# Choosing a sheath edge for slow ions

**Problem.** Three plasma edges differ in $\alpha$, the ratio of negative ions to electrons, and $\gamma$, the ratio of electron to negative-ion temperature. Which permits the slowest positive-ion entry for wall drops $\eta_w = 0.01$, $0.1$ and $3$? The data come from a collisionless sheath model with cold positive ions; $u_B=\sqrt{kT_e/M}$, with $M$ the positive-ion mass.

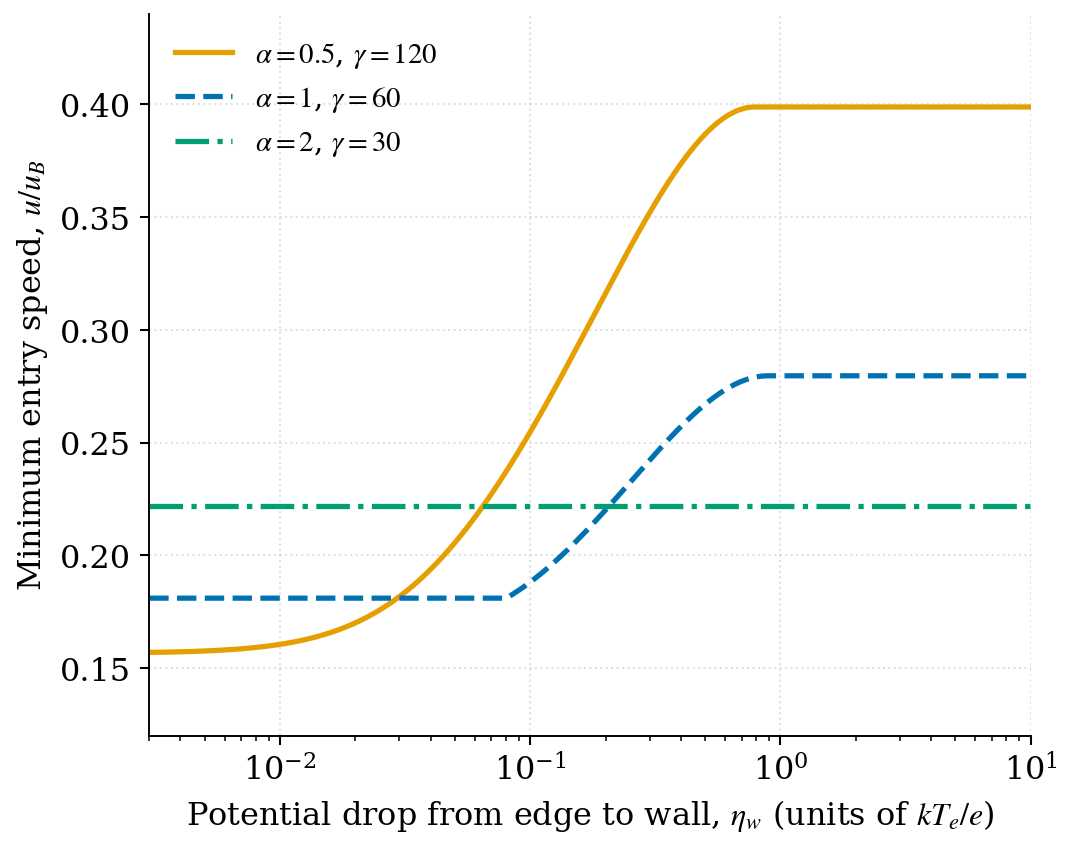

**Solution.** Go up from each $\eta_w$ and take the first curve you meet: orange, then blue, then teal. The choice changes at the two crossings along the lower envelope.

*Small drop.* Negative charge initially thins at the relative rate $(1+\gamma\alpha)/(1+\alpha)$ per unit $\eta$. Since $\gamma\alpha=60$ for all three, the smallest $\alpha$ gives the fastest thinning, so slow positive ions can still leave net positive charge.

*Large drop.* The cold negative ions soon disappear, but electrons persist. They make up $1/(1+\alpha)$ of the edge's negative charge: two thirds for orange, one third for teal. Orange therefore needs faster positive ions to keep the accumulated charge positive.

**Cost of keeping orange at $\eta_w=3$.** Entry energy scales as $u^2$, so square the ratio of the orange and teal plateau heights: orange demands roughly three times teal's minimum energy.